# Smearing of a trimethylaluminium front in the run line

A valve switches trimethylaluminium (TMAl) into a hydrogen stream. Downstream, the step in concentration has become a gradual rise, because gas on the tube axis moves faster than gas near the wall and because molecules diffuse. Growth records this rise as a graded AlGaN interface. For a line section of length $L$ and inner radius $a$, mean gas speed $U$, diffusion coefficient $D$ and growth rate $G$, the derivation below gives the added variance of arrival time and the corresponding depth spread:

$$\sigma_t^2=\frac{2DL}{U^3}\left(1+\frac{a^2U^2}{48D^2}\right),\qquad \sigma_z=G\,\sigma_t .$$

## 1. Premises and conventions

1. The tube is straight and circular. The flow is steady, laminar and fully developed, with axial speed $u(r)=2U(1-r^2/a^2)$.
2. Pressure and temperature are uniform along the section, so $U$ and $D$ are constants. TMAl is dilute and is treated as one species with one diffusion coefficient in hydrogen.
3. TMAl neither reacts in the gas nor sticks to the wall. Its radial flux vanishes at $r=a$.
4. The concentration $c(r,x,t)$ is axially symmetric. It is zero before switching and tends to the constant $c_0$ everywhere afterwards, quickly enough for the time integrals below to exist.
5. The section begins far enough below the valve for entrance disturbances to have decayed, and the tube continues unchanged beyond the plane of observation. Section 4 derives an upper bound on the decay length.
6. After the section the gas reaches the wafer with a fixed delay. The aluminium fraction of the solid changes linearly with the arriving TMAl rate, the layer thickens at a constant rate $G$ throughout the transition, and deposited aluminium stays in place.

Angle brackets denote the average over the tube's cross-section:

$$\langle f\rangle=\frac{2}{a^2}\int_0^a f(r)\,r\,dr .$$

With $\rho=r/a$ this gives $\langle\rho^{2k}\rangle=1/(k+1)$, and hence $\langle u\rangle=2U(1-\tfrac12)=U$. The radial part of the Laplacian is written

$$\Delta_r f=\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial f}{\partial r}\right),$$

and the full Laplacian is $\nabla^2=\partial_x^2+\Delta_r$. A spread $\sigma$ means a standard deviation.

## 2. From concentration to arrival times

Conservation of TMAl gives

$$\frac{\partial c}{\partial t}+u\frac{\partial c}{\partial x}=D\nabla^2c .$$

Define the normalised rate of rise $f=(1/c_0)\,\partial c/\partial t$. The coefficients do not depend on time, so differentiating the equation shows that $f$ obeys it too. Since $c/c_0$ rises from 0 to 1 at every point,

$$\int_0^\infty f\,dt=1 .$$

Thus $f$ serves as a distribution of local arrival times. Its first two moments are

$$m_1(r,x)=\int_0^\infty t f\,dt,\qquad m_2(r,x)=\int_0^\infty t^2 f\,dt .$$

Multiply the equation for $f$ by $t^n$ and integrate over time. Integration by parts turns the first term into

$$\int_0^\infty t^n\frac{\partial f}{\partial t}\,dt=-n\int_0^\infty t^{n-1}f\,dt,$$

because the boundary terms vanish by premise 4. For $n=1$ and $n=2$ the result is

$$u\frac{\partial m_1}{\partial x}-D\nabla^2m_1=1,\qquad
u\frac{\partial m_2}{\partial x}-D\nabla^2m_2=2m_1 .$$

Both moments have zero radial derivative at the wall.

### An equation for the variance

Let $v=m_2-m_1^2$ be the local variance of arrival time. The product rule gives

$$\nabla^2(m_1^2)=2m_1\nabla^2m_1+2|\nabla m_1|^2 .$$

Therefore

$$u\frac{\partial (m_1^2)}{\partial x}-D\nabla^2(m_1^2)
=2m_1\left(u\frac{\partial m_1}{\partial x}-D\nabla^2m_1\right)-2D|\nabla m_1|^2
=2m_1-2D|\nabla m_1|^2 .$$

Subtracting this from the equation for $m_2$ leaves

$$u\frac{\partial v}{\partial x}-D\nabla^2v=2D|\nabla m_1|^2 .$$

The source of variance is diffusion across differences in mean arrival time. The axial difference gives one contribution and the radial difference gives the other.

## 3. The mean arrival time

In the developed section, seek a mean time that increases uniformly along the tube and has a fixed radial pattern:

$$m_1=\frac{x}{U}+g(r)+C_1,\qquad \langle g\rangle=0 .$$

The constant $C_1$ carries the history of the entrance. Inserting this form into the equation for $m_1$ gives

$$\Delta_r g=\frac1D\left(\frac{u}{U}-1\right)=\frac{1-2\rho^2}{D}.$$

Multiply by $r$ and integrate from the axis, where $r\,dg/dr=0$:

$$\frac{dg}{dr}=\frac{a}{2D}(\rho-\rho^3).$$

This derivative vanishes at $\rho=1$, as the wall condition demands. A second integration, with the constant fixed by $\langle g\rangle=0$, gives

$$g=\frac{a^2}{24D}\left(6\rho^2-3\rho^4-2\right).$$

The average is indeed zero, since $6/2-3/3-2=0$. The function $g$ increases from axis to wall: the front arrives later near the wall. The difference between the two is $g(a)-g(0)=a^2/(8D)$, which does not grow with $x$. Radial diffusion holds the delay at this fixed value.

## 4. How the entrance disturbance decays

The difference between the full $m_1$ and the developed form obeys the equation without its source. Expand this difference in modes $e^{-\kappa x}\phi(r)$. Each mode satisfies

$$\Delta_r\phi+\kappa\left(\frac{u}{D}+\kappa\right)\phi=0,\qquad \phi'(a)=0 .$$

Multiply by the complex conjugate of $\phi$, average, and integrate the radial term by parts:

$$\kappa^2\langle|\phi|^2\rangle+\frac{\kappa}{D}\langle u|\phi|^2\rangle-\langle|\phi'|^2\rangle=0 .$$

This is a quadratic equation for $\kappa$ with real coefficients, a positive leading term and a constant term that is not positive. Its roots are real. Modes with $\kappa<0$ grow exponentially downstream and are excluded by the continuing tube of premise 5. The mode with $\kappa=0$ is a constant and is contained in $C_1$. The others have $\kappa>0$ and decay.

A lower bound on these positive values follows in four steps. Here $\phi$ can be taken real.

- Put $w=u/D+\kappa$, which is positive. Averaging the mode equation gives $\langle w\phi\rangle=0$, so $\phi$ is not constant.
- For any constant $b$, it follows that $\langle w(\phi-b)^2\rangle=\langle w\phi^2\rangle+b^2\langle w\rangle\ge\langle w\phi^2\rangle$. Choose $b=\langle\phi\rangle$.
- The largest value of $w$ is $2U/D+\kappa$. The lowest nonzero eigenvalue of $-\Delta_r$ with zero slope at the wall is $j^2/a^2$, where $j$ is the first positive zero of the Bessel function $J_1$. Hence $\langle(\phi-\langle\phi\rangle)^2\rangle\le(a^2/j^2)\langle\phi'^2\rangle$.
- The averaged quadratic relation says $\langle\phi'^2\rangle=\kappa\langle w\phi^2\rangle$. Combining the inequalities and dividing by $\langle\phi'^2\rangle>0$ gives $\kappa(2U/D+\kappa)\ge j^2/a^2$.

Solving for $\kappa$,

$$\kappa\ge\kappa_{\min}=\sqrt{\frac{U^2}{D^2}+\frac{j^2}{a^2}}-\frac UD .$$

The entrance disturbance of $m_1$ thus has a decay length no greater than $1/\kappa_{\min}$. The variance equation has the same modes and a source whose disturbance decays as well. Premise 5 drops these decaying terms from both $m_1$ and $v$.

## 5. The variance produced along the tube

With the developed mean time, the source in the variance equation is

$$2D|\nabla m_1|^2=2D\left[\frac1{U^2}+\left(\frac{dg}{dr}\right)^2\right].$$

It does not depend on $x$. The matching variance has the form

$$v=\beta x+h(r)+C_2,$$

where $C_2$ is another entrance constant. Substitution gives

$$\beta u-D\Delta_r h=2D\left[\frac1{U^2}+\left(\frac{dg}{dr}\right)^2\right].$$

Average over the cross-section. The wall condition makes $\langle\Delta_r h\rangle=(2/a)h'(a)=0$, and so

$$\beta U=2D\left[\frac1{U^2}+\left\langle\left(\frac{dg}{dr}\right)^2\right\rangle\right].$$

The remaining average is

$$\left\langle\left(\frac{dg}{dr}\right)^2\right\rangle
=\frac{a^2}{4D^2}\left\langle\rho^2-2\rho^4+\rho^6\right\rangle
=\frac{a^2}{4D^2}\left(\frac12-\frac23+\frac14\right)
=\frac{a^2}{48D^2}.$$

The variance added per unit length is therefore

$$\beta=\frac{2D}{U^3}\left(1+\frac{a^2U^2}{48D^2}\right).$$

A function $h$ that completes the solution can be written explicitly. With $A=2D/U^2$ and $B=a^2/(24D)$, so that $\beta U=A+B$, its equation becomes

$$D\Delta_r h=A(1-2\rho^2)+B(2-14\rho^2+24\rho^4-12\rho^6).$$

Since $\Delta_r\rho^{2k+2}=(2k+2)^2\rho^{2k}/a^2$, integration term by term gives

$$h=\frac{a^2}{D}\left[A\left(\frac{\rho^2}{4}-\frac{\rho^4}{8}\right)+B\left(\frac{\rho^2}{2}-\frac{7\rho^4}{8}+\frac{2\rho^6}{3}-\frac{3\rho^8}{16}\right)\right].$$

Its slope at the wall is proportional to $A(\tfrac12-\tfrac12)+B(1-\tfrac72+4-\tfrac32)=0$. The assumed form of $v$ thus satisfies both the equation and the boundary condition.

## 6. The variance seen at the outlet

The wafer receives TMAl from the whole cross-section. The arriving rate, normalised to its final value, is

$$\Phi(t)=\frac{1}{Uc_0}\left\langle uc-D\frac{\partial c}{\partial x}\right\rangle .$$

Its time derivative $\Phi'(t)$ has unit area. The first and second moments of $\Phi'$ are

$$M_n=\frac1U\left\langle um_n-D\frac{\partial m_n}{\partial x}\right\rangle,\qquad n=1,2 .$$

Set $\tau=x/U+C_1$, so that $m_1=\tau+g$ and $m_2=v+(\tau+g)^2$. Then

$$M_1=\tau+\frac{\langle ug\rangle}{U}-\frac D{U^2},$$

$$M_2=\frac{\langle uv\rangle-D\beta}{U}+\tau^2+2\tau\left(\frac{\langle ug\rangle}{U}-\frac D{U^2}\right)+\frac{\langle ug^2\rangle}{U}.$$

In the variance $V=M_2-M_1^2$, all terms containing $\tau$ cancel:

$$V=\frac{\langle uv\rangle-D\beta+\langle ug^2\rangle}{U}-\left(\frac{\langle ug\rangle}{U}-\frac D{U^2}\right)^2 .$$

The one term that depends on $x$ is $\langle uv\rangle/U=\beta x+\text{constant}$. Between two planes a distance $L$ apart, the variance of the arriving front consequently increases by

$$V(x+L)-V(x)=\beta L=\sigma_t^2=\frac{2DL}{U^3}\left(1+\frac{a^2U^2}{48D^2}\right).$$

If the front enters the section with variance $\sigma_{\rm in}^2$, it leaves with $\sigma_{\rm in}^2+\sigma_t^2$. Variances add; standard deviations do not. When TMAl is switched off, linearity replaces $\Phi$ by $1-\Phi$, and the same variance applies.

## 7. From arrival time to interface depth

Let the aluminium fraction change from $y_1$ to $y_2$. By premise 6, and with time counted after the fixed delay,

$$y(t)=y_1+(y_2-y_1)\Phi(t),\qquad z=Gt ,$$

where $z$ is measured along the growth direction. The normalised composition gradient is

$$\frac{1}{y_2-y_1}\frac{dy}{dz}=\frac1G\,\Phi'\!\left(\frac zG\right).$$

This is the arrival-time distribution with its axis stretched by $G$. Its variance is $G^2$ times the time variance. The section's contribution to the interface spread is

$$\boxed{\;\sigma_z=G\sqrt{\frac{2DL}{U^3}\left(1+\frac{a^2U^2}{48D^2}\right)}\;}$$

and the total spread, including that of the incoming front, is $\sqrt{G^2\sigma_{\rm in}^2+\sigma_z^2}$.

## 8. What the formula says about line design

**Diffusion has two opposite effects.** Write the variance as

$$\sigma_t^2=2L\left(\frac D{U^3}+\frac{a^2}{48DU}\right).$$

The first term is axial diffusion, which grows with $D$. The second is the velocity difference across the tube, which radial diffusion counteracts. At fixed $U$, $a$ and $L$, setting the derivative with respect to $D$ to zero gives $D_*=aU/\sqrt{48}$. The second derivative is positive, so this is a minimum, with $\sigma_t^2=aL/(\sqrt3\,U^2)$.

The full variance $\sigma_t^2$ is compared with its axial diffusion term and its velocity term as $D$ varies, for fixed $a$ = 4 mm, $L$ = 2 m and $U$ = 5 m/s. The two terms cross at $D_*$ = 28.9 cm²/s, where their sum is smallest. Far below $D_*$ the full variance follows the velocity term, and far above it the axial diffusion term.

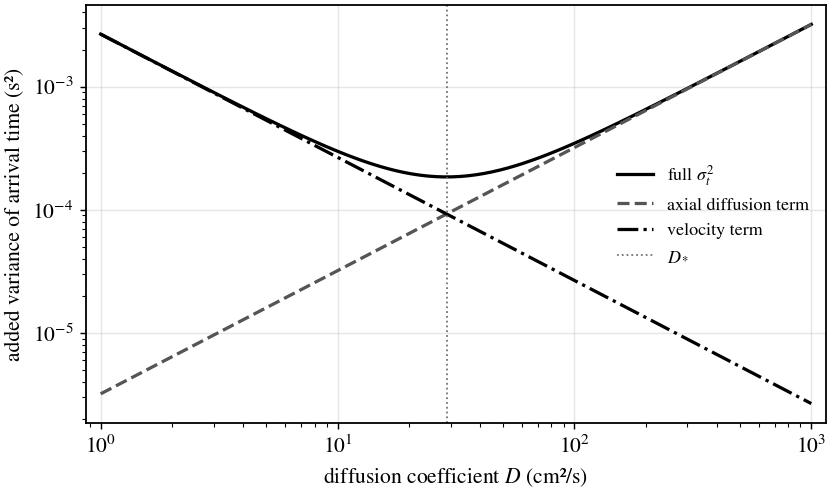

**Pressure at fixed molar flow.** For an ideal dilute gas at fixed temperature, kinetic theory gives $D\propto1/p$. At fixed molar flow and radius, $U\propto1/p$ too. The ratio $aU/D$ then stays the same, while $D/U^3\propto p^2$. Hence $\sigma_t\propto p$: halving the line pressure halves the smearing time.

**Radius at fixed volume flow.** With $Q=\pi a^2U$,

$$\sigma_t^2=2L\left(\frac{\pi^3a^6D}{Q^3}+\frac{\pi a^4}{48DQ}\right).$$

Both terms decrease when the tube is made narrower. The pressure drop sets the opposing demand. For a gas of viscosity $\eta$, the axial force balance is $dp/dx=\eta\Delta_r u=-8\eta U/a^2$, so the drop over the section is

$$\Delta p=\frac{8\eta UL}{a^2}=\frac{8\eta QL}{\pi a^4}.$$

It must remain small compared with $p$ for premise 2 to apply.

## 9. Numerical illustration: TMAl in hydrogen at 50 mbar

Consider a model run line for AlGaN growth with these conditions:

- inner radius $a$ = 4 mm and developed length $L$ = 2 m
- mean gas speed $U$ = 5 m/s
- growth rate $G$ = 0.3 nm/s

The diffusion coefficient of TMAl in hydrogen is assumed to be 0.4 cm²/s at 1000 mbar and the line temperature. The viscosity of the gas is assumed to be 9.0 × 10⁻⁶ Pa s. The results belong to this model.

**Diffusion at line pressure.** Scaling with $1/p$ gives $D$ = 8 cm²/s.

**Check of the premises.** The pressure drop is 45 Pa, or 0.90 percent of the line pressure. The bound of Section 4 gives an entrance decay length of at most 13.7 mm, which is less than one twentieth of $L$.

**Time variance.** The ratio $aU/D$ is 25, so the velocity term $a^2U^2/(48D^2)$ is 13.0. It exceeds the axial diffusion term, which is 1 in the same bracket. The variance and its square root are

- $\sigma_t^2$ = 3.59 × 10⁻⁴ s²
- $\sigma_t$ = 18.9 ms

**Interface depth.** Multiplication by the growth rate gives $\sigma_z$ = 0.00568 nm. Against a chosen total interface tolerance of 0.1 nm standard deviation, this line section uses 0.32 percent of the permitted depth variance. The rest of that variance is available to the incoming front and to other independent sources of smearing.